# The mobility a heavy hole needs at room temperature

Holes behave as waves with occasional collisions only if their wavevector $k$ times their mean free path $l$ is well above one. Each curve in panel (d) marks where this product equals one, for a parabolic band. The average $\langle kl\rangle$ is taken over the holes that carry the current, with a scattering time independent of energy. Compare the heights of the flat parts on the left of that panel.

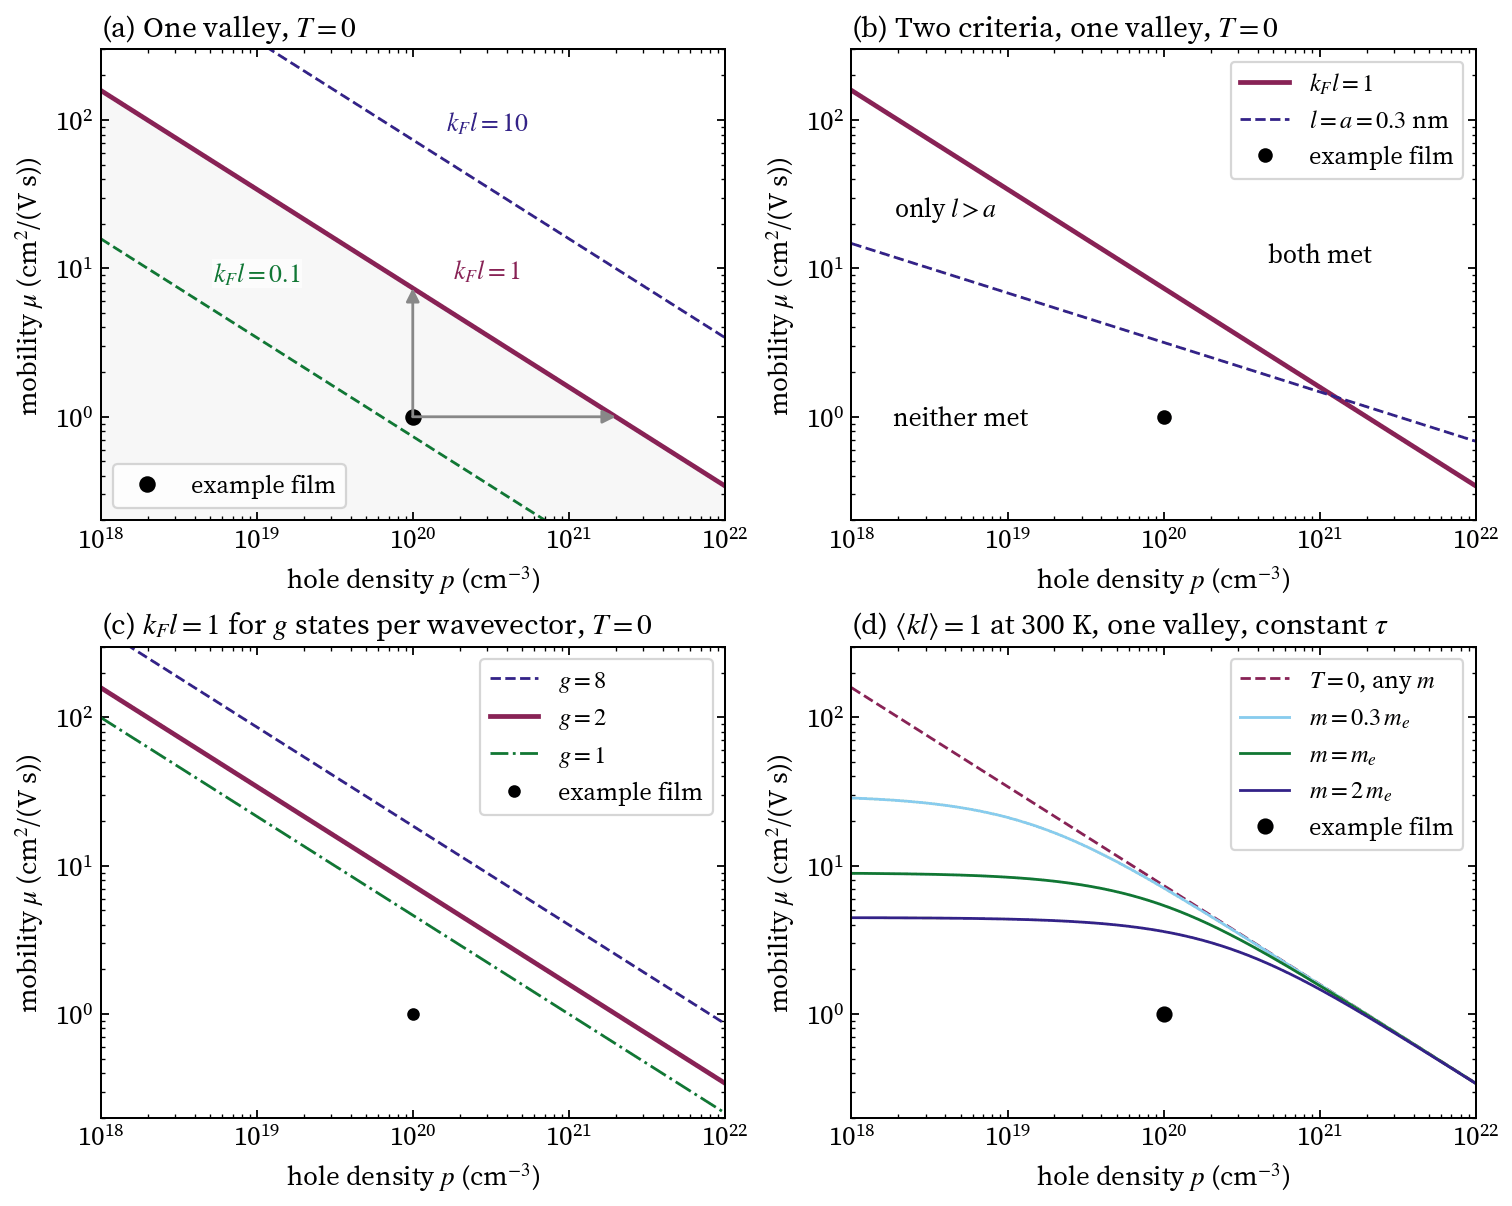

**Question.** A new material has one valley with $m=4\,m_e$ and $2\times10^{18}$ holes per cm³. Which mobility puts it at $\langle kl\rangle=1$ at 300 K?

- **A.** 2.2 cm²/(V s)
- **B.** 4.5 cm²/(V s)
- **C.** 9 cm²/(V s)
- **D.** 100 cm²/(V s)

**Answer: A.** On the flat parts, doubling the mass halves the required mobility. There, heat sets the wavevector: $k^2\propto mk_BT$. Since $l=\hbar k\mu/e$, the product $kl$ grows as $m\mu$. A heavier mass extends the flat part to higher density, so the rule holds here.

**Why the others fail**

- **B** scales as $1/\sqrt m$, counting $k$ once. It also enters through $l$.
- **C** ignores mass, although the flat parts are clearly separated.
- **D** lies on the dashed $T=0$ line, where density alone sets $k$.